\section*{The quantum virial theorem and the response of a bound level}

\subsection*{Statement}

Let $H=T+V$, with $T=\sum_i \mathbf p_i^2/2m_i$ and a real potential $V(\mathbf r)$, where $\mathbf r$ collects all $d$ Cartesian coordinates. The coordinates range over the whole space, or over a region that every dilation $\mathbf r\to\lambda\mathbf r$ with $\lambda>0$ maps onto itself and on whose boundary the wave function vanishes. Define
\begin{equation}
G=\tfrac12(\mathbf r\cdot\mathbf p+\mathbf p\cdot\mathbf r)=-i\hbar\left(\mathbf r\cdot\nabla+\tfrac d2\right).
\end{equation}
Let $\psi$ be a normalised eigenstate of energy $E$. We require that $\psi$ and $G\psi$ have finite norm, finite kinetic energy and finite mean $|V|$, and that $\langle V(\mathbf r/\lambda)\rangle$ can be differentiated under the integral at $\lambda=1$. Then
\begin{equation}\label{eq:virial}
2\langle T\rangle=\langle\mathbf r\cdot\nabla V\rangle .
\end{equation}
If $V$ is homogeneous of degree $k\neq-2$, meaning $V(\lambda\mathbf r)=\lambda^kV(\mathbf r)$, the energy divides in fixed shares:
\begin{equation}\label{eq:shares}
\langle T\rangle=\frac{k}{k+2}\,E,\qquad \langle V\rangle=\frac{2}{k+2}\,E .
\end{equation}
Here $E$ is measured from the zero of energy that makes $V$ homogeneous. Four further results accompany the theorem.

\emph{Trial states.} Equations \eqref{eq:virial} and \eqref{eq:shares} also hold for a normalised trial function, with $E=\langle H\rangle$, if $E$ is stationary under a change of the function's overall length scale.

\emph{Coulomb systems.} The energy of point charges has degree $k=-1$ if every charge either moves or is fixed at the origin; for a free system the centre-of-mass motion is removed first. Then $\langle T\rangle=-E$ and $\langle V\rangle=2E$. If nuclei are clamped at positions $\mathbf R_A$ and $E$ includes their mutual repulsion, a nondegenerate level obeys instead
\begin{equation}\label{eq:clamped}
\langle T\rangle=-E-\sum_A\mathbf R_A\cdot\frac{\partial E}{\partial\mathbf R_A}.
\end{equation}

\emph{Change of strength or mass.} For one particle of mass $m$ in $V=g\,v(\mathbf r)$, with $g>0$ and $v$ of degree $k$, a nondegenerate level responds as
\begin{equation}\label{eq:response}
\frac{\partial\ln|E|}{\partial\ln g}=\frac{2}{k+2},\qquad
\frac{\partial\ln|E|}{\partial\ln m}=-\frac{k}{k+2}.
\end{equation}

\emph{Added potential.} If a term $U$ of degree $j$ is added to $V$, the changes of a nondegenerate level are, to first order in $U$,
\begin{equation}\label{eq:added}
\delta E=\langle U\rangle_0,\qquad
\delta\langle T\rangle=-\delta\langle V\rangle=\frac{j}{k+2}\,\langle U\rangle_0 ,
\end{equation}
where the subscript $0$ denotes the unperturbed state.

\subsection*{Proof}

The function $\psi_\lambda(\mathbf r)=\lambda^{d/2}\psi(\lambda\mathbf r)$ is normalised and satisfies the boundary condition, because the dilation preserves the region. A change of integration variable gives its mean energy in terms of averages over $\psi$:
\begin{equation}\label{eq:scaled}
E(\lambda)=\lambda^2\langle T\rangle+\langle V(\mathbf r/\lambda)\rangle,\qquad
E'(1)=2\langle T\rangle-\langle\mathbf r\cdot\nabla V\rangle .
\end{equation}
Since $\partial\psi_\lambda/\partial\lambda=(i/\hbar)G\psi$ at $\lambda=1$, the derivative $E'(1)$ is the expectation value of
\begin{equation}
\frac i\hbar\,[H,G]=2T-\mathbf r\cdot\nabla V .
\end{equation}
In an eigenstate $H$ acts as $E$ on either side, so $\langle[H,G]\rangle=E\langle G\rangle-\langle G\rangle E=0$, which proves \eqref{eq:virial}. For a trial function with optimised scale, $E'(1)=0$ holds by construction, and \eqref{eq:scaled} gives the same equation. For homogeneous $V$, Euler's theorem $\mathbf r\cdot\nabla V=kV$ turns it into $2\langle T\rangle=k\langle V\rangle$. Together with $\langle T\rangle+\langle V\rangle=E$ this yields \eqref{eq:shares}.

With clamped nuclei the Coulomb energy is homogeneous in the electronic and nuclear positions jointly, so $\mathbf r\cdot\nabla V=-V-\sum_A\mathbf R_A\cdot\partial V/\partial\mathbf R_A$. The Hellmann--Feynman theorem replaces $\langle\partial V/\partial\mathbf R_A\rangle$ by $\partial E/\partial\mathbf R_A$, and \eqref{eq:clamped} follows from \eqref{eq:virial}.

The same theorem gives $g\,\partial E/\partial g=\langle V\rangle$ and $m\,\partial E/\partial m=-\langle T\rangle$. Division by $E$ and use of \eqref{eq:shares} prove \eqref{eq:response}. The right sides of \eqref{eq:response} are constants, so the relations integrate to $|E|\propto g^{2/(k+2)}m^{-k/(k+2)}$ for finite changes.

With the added term, \eqref{eq:virial} reads
\begin{equation}\label{eq:two}
2\langle T\rangle=k\langle V\rangle+j\langle U\rangle .
\end{equation}
First-order perturbation theory gives $\delta E=\langle U\rangle_0$, which leaves $\delta\langle T\rangle+\delta\langle V\rangle=0$. The first-order part of \eqref{eq:two} is $2\,\delta\langle T\rangle=k\,\delta\langle V\rangle+j\langle U\rangle_0$. Solving these two equations gives \eqref{eq:added}.

\subsection*{Question: an electron at a Si--SiO$_2$ interface}

Model the oxide as an infinite wall at $z=0$ and the silicon as the half-space $z>0$. One electron of charge $-e$ and effective mass $m$ normal to the interface is pressed against the wall by a uniform field of magnitude $F$. The motion parallel to the interface separates, and its energy is not counted. The reference model has no image force, which corresponds to equal permittivities on both sides:
\begin{equation}\label{eq:model}
H=-\frac{\hbar^2}{2m}\frac{d^2}{dz^2}+eFz,\qquad \psi(0)=0 .
\end{equation}
Take $F=0.05$ V/nm and an assumed mass $m=0.9\,m_e$, with $m_e$ the free-electron mass. All numbers below are results of this model.

How do the ground-state energy, the kinetic energy and the mean depth $\langle z\rangle$ respond when (1) the field is raised, (2) the mass is lowered, (3) the wall is displaced, (4) the permittivity of the oxide is changed, or (5) the eigenstate is replaced by a trial function? Each change starts from the reference model.

\subsection*{The reference state}

Dilations preserve the half-line, and the potential has degree $k=1$. Equations \eqref{eq:shares} and \eqref{eq:response} therefore give, for every level,
\begin{equation}\label{eq:linear}
\langle T\rangle=\frac E3,\qquad \langle z\rangle=\frac{2E}{3eF},\qquad E\propto F^{2/3}m^{-1/3}.
\end{equation}
To fix the constant, put $x=z/\ell$ with $\ell=(\hbar^2/2meF)^{1/3}$. The Schr\"odinger equation becomes Airy's equation, whose decaying solution is $\mathrm{Ai}(x-E/eF\ell)$. The wall requires a zero of this function at $x=0$, so the ground state is
\begin{equation}\label{eq:airy}
\psi_0=\frac{\mathrm{Ai}(z/\ell-a_1)}{\sqrt\ell\,|\mathrm{Ai}'(-a_1)|},\qquad
E_0=a_1\left(\frac{\hbar^2e^2F^2}{2m}\right)^{1/3},
\end{equation}
where $-a_1=-2.3381$ is the first zero of $\mathrm{Ai}$. With $\ell=0.946$ nm this gives $E_0=110.6$ meV, $\langle T\rangle_0=36.9$ meV and $\langle z\rangle_0=1.47$ nm.

\subsection*{1. The field is raised by 10\,\%}

\emph{Reasoning.} The potential holds two thirds of the energy, so a small relative increase of $F$ raises $E$ and $\langle T\rangle$ by two thirds of that relative amount. The depth, proportional to $E/F$, falls by one third of it. The linear prediction is a rise of 6.67\,\% in energy and a fall of 3.33\,\% in depth. Because $F^{2/3}$ is concave and $F^{-1/3}$ is convex, both finite changes must be smaller in magnitude than these estimates.

\emph{Calculation.} Equation \eqref{eq:airy} at the new field gives $E=117.9$ meV, a rise of 6.56\,\%. The depth falls by 3.13\,\%, to 1.43 nm.

\subsection*{2. The mass is lowered}

\emph{Reasoning.} Let the mass drop to an assumed $0.2\,m_e$. Since $\partial E/\partial m=-\langle T\rangle/m$ is negative, the level rises. The kinetic share is one third, so $E$ grows by the cube root of the mass ratio 4.5, a factor between $3/2$ and $2$. At fixed field $\langle z\rangle$ is proportional to $E$, and the state spreads by the same factor. This spreading is why $\langle T\rangle$ grows as $m^{-1/3}$, although the operator $T$ is proportional to $1/m$.

\emph{Calculation.} Equation \eqref{eq:airy} gives $E=182.6$ meV, larger than $E_0$ by the factor 1.65, and the depth becomes 2.43 nm. If electrons of both masses occupy the same well, the ground level of the heavier lies lower by 72.0 meV. By \eqref{eq:linear} this separation grows as $F^{2/3}$.

\subsection*{3. The wall is displaced}

\emph{Reasoning.} Move the wall to $z=s=0.2$ nm, keeping the potential $eFz$ beyond it. Dilations about $z=0$ no longer preserve the region, so the theorem must be applied about the new wall. The potential is the constant $eFs$ plus the term $eF(z-s)$, which has degree one in $z-s$. Hence
\begin{equation}\label{eq:wall}
\langle T\rangle=\frac{E-eFs}{3}.
\end{equation}
In the coordinate $z-s$ the problem is \eqref{eq:model} plus a constant. The energy must rise by $eFs$ and the mean position by $s$, with no change of kinetic energy.

\emph{Calculation.} The ground state is $\psi_0(z-s)$, with $E=120.6$ meV, a rise of 10 meV. Equation \eqref{eq:wall} returns $\langle T\rangle=36.9$ meV. Taking $E/3$ would overstate it by 3.33 meV.

\subsection*{4. The permittivity of the oxide is changed}

Let the two media respond with static relative permittivities $\varepsilon_s$ and $\varepsilon_{\rm ox}$, and hold $F$ in the silicon fixed. The method of images adds the energy
\begin{equation}
U=\frac{\gamma}{z},\qquad
\gamma=\frac{e^2}{16\pi\varepsilon_0\varepsilon_s}\,
\frac{\varepsilon_s-\varepsilon_{\rm ox}}{\varepsilon_s+\varepsilon_{\rm ox}},
\end{equation}
in SI units. For silicon $\varepsilon_s=11.7$ (compiled value, Ioffe Institute). We compare an assumed $\varepsilon_{\rm ox}=4$, as a model of SiO$_2$, with an assumed $\varepsilon_{\rm ox}=20$.

\emph{Reasoning.} The added term has degree $j=-1$, so \eqref{eq:added} gives
\begin{equation}\label{eq:image}
\delta E=\gamma\langle z^{-1}\rangle_0,\qquad
\delta\langle T\rangle=-\frac{\delta E}{3},\qquad
\delta\langle z\rangle=\frac{\delta E}{3eF}.
\end{equation}
For $\varepsilon_{\rm ox}<\varepsilon_s$ the image repels: the level rises, the electron moves away from the wall, and its kinetic energy falls. For $\varepsilon_{\rm ox}>\varepsilon_s$ all three signs reverse. The Cauchy--Schwarz inequality $\langle z^{-1}\rangle_0\geq1/\langle z\rangle_0$ sets the scale without a new integral: the first-order shift has a magnitude of at least 10.2 meV for the low permittivity and 5.46 meV for the high one. Moreover, $E_0+\langle U\rangle_0$ is the mean energy of $\psi_0$ in the changed potential. By the variational principle the full shift lies below the first-order shift for either sign of $\gamma$.

\emph{Calculation.} Quadrature with \eqref{eq:airy} gives $\langle z^{-1}\rangle_0=0.835/\ell$, which fixes the first-order shifts. To go beyond first order, we diagonalise
\begin{equation}
\frac{H+U}{eF\ell}=-\frac{d^2}{dx^2}+x+\frac{\gamma}{eF\ell^2}\,\frac1x
\end{equation}
in the space spanned by $x^ne^{-2x}$, $n=1,\dots,20$. The mean value of each term is its coefficient times the derivative of the lowest eigenvalue with respect to that coefficient.

\begin{center}
\begin{tabular}{clccc}
\hline
$\varepsilon_{\rm ox}$ & method & $\delta E$ (meV) & $\delta\langle T\rangle$ (meV) & $\delta\langle z\rangle$ (nm)\\
\hline
4 & first order & $13.32$ & $-4.44$ & $0.089$\\
4 & diagonalisation & $12.84$ & $-3.97$ & $0.089$\\
20 & first order & $-7.11$ & $2.37$ & $-0.047$\\
20 & diagonalisation & $-7.26$ & $2.52$ & $-0.047$\\
\hline
\end{tabular}
\end{center}

The diagonalisation confirms every predicted sign, and both energy shifts lie below their first-order values.

The permittivity $\varepsilon_{\rm ox}$ is varied continuously in the figure, which shows $\delta E$ and $\delta\langle T\rangle$ from both methods at fixed $F=0.05$ V/nm, $m=0.9\,m_e$ and $\varepsilon_s=11.7$. The two shifts have opposite signs and pass through zero at $\varepsilon_{\rm ox}=\varepsilon_s$, near which they follow the first-order relation $\delta\langle T\rangle=-\delta E/3$. On either side the full energy shift lies below the first-order curve, and the gap is widest at the lowest permittivity, where the image term is strongest.

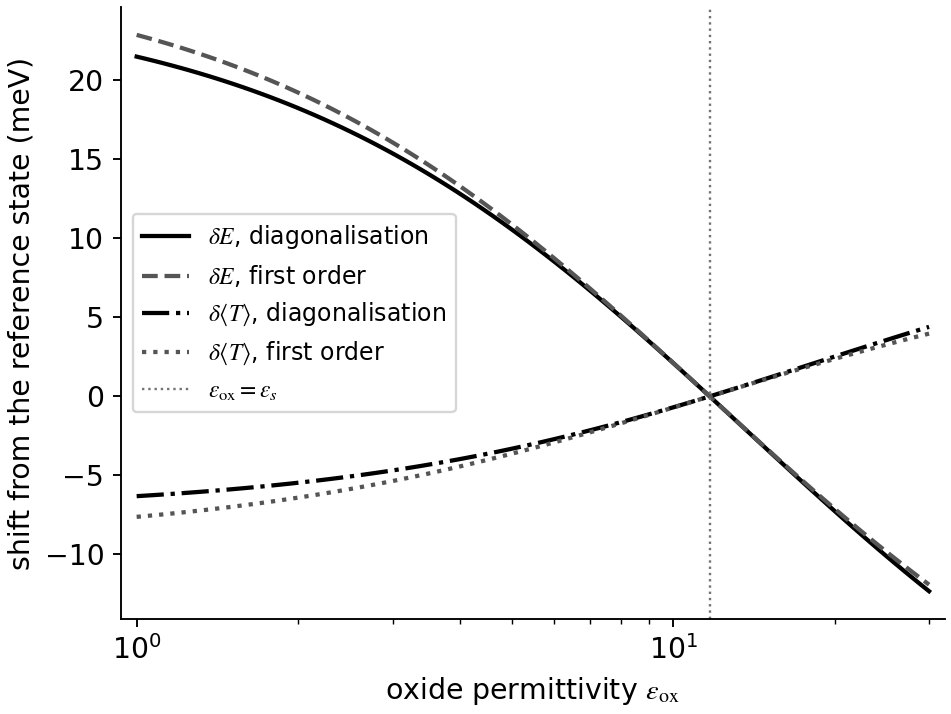

\subsection*{5. The eigenstate is replaced by a trial function}

\emph{Reasoning.} Take $\phi=(b^3/2)^{1/2}\,z\,e^{-bz/2}$ and optimise the inverse length $b$. This function is not the ground state, so its energy exceeds $E_0$. It nevertheless obeys $\langle T\rangle=E/3$ and $\langle z\rangle=2E/3eF$. Energy, kinetic energy and depth must therefore all be too large by the same percentage.

\emph{Calculation.} Integration gives
\begin{equation}
\langle T\rangle=\frac{\hbar^2b^2}{8m},\qquad \langle z\rangle=\frac3b .
\end{equation}
The sum $\langle T\rangle+eF\langle z\rangle$ is least at $b=6^{1/3}/\ell$, where it equals $E_\phi=\tfrac34\,6^{2/3}eF\ell=117.1$ meV. All three quantities exceed their reference values by 5.92\,\%. A state can thus satisfy the virial relation without being an eigenstate.

If the optimal $b$ is multiplied by $\lambda$, equation \eqref{eq:scaled} gives
\begin{equation}
\frac{E(\lambda)}{E_\phi}=\frac{\lambda^2+2/\lambda}{3}=1+(\lambda-1)^2+\dots,\qquad
\frac{2\langle T\rangle}{\langle V\rangle}=\lambda^3 .
\end{equation}
The energy responds in second order and the virial ratio in first order. For $\lambda=1.1$ the energy rises by 0.94\,\% and the ratio by 33\,\%.

\subsection*{The five changes compared}

\begin{center}
\begin{tabular}{lcccc}
\hline
case & $E$ (meV) & $\langle T\rangle$ (meV) & $\langle z\rangle$ (nm) & $\langle T\rangle/E$\\
\hline
reference & 110.6 & 36.9 & 1.47 & $1/3$\\
1. stronger field & 117.9 & 39.3 & 1.43 & $1/3$\\
2. lighter mass & 182.6 & 60.9 & 2.43 & $1/3$\\
3. displaced wall & 120.6 & 36.9 & 1.67 & 0.306\\
4. $\varepsilon_{\rm ox}=4$ & 123.4 & 32.9 & 1.56 & 0.266\\
4. $\varepsilon_{\rm ox}=20$ & 103.3 & 39.4 & 1.43 & 0.381\\
5. optimised trial function & 117.1 & 39.0 & 1.56 & $1/3$\\
\hline
\end{tabular}
\end{center}

Changes 1, 2 and 5 keep the degree of the potential, the position of the wall and the stationarity under dilation, so the kinetic share stays $1/3$. The displaced wall lowers the share according to \eqref{eq:wall}. With the image term, \eqref{eq:two} and $E=\langle T\rangle+\langle V\rangle+\langle U\rangle$ give $\langle T\rangle=(E-2\langle U\rangle)/3$ to all orders in $\gamma$. For the positive energies found here, the share is therefore below $1/3$ when the image repels and above $1/3$ when it attracts.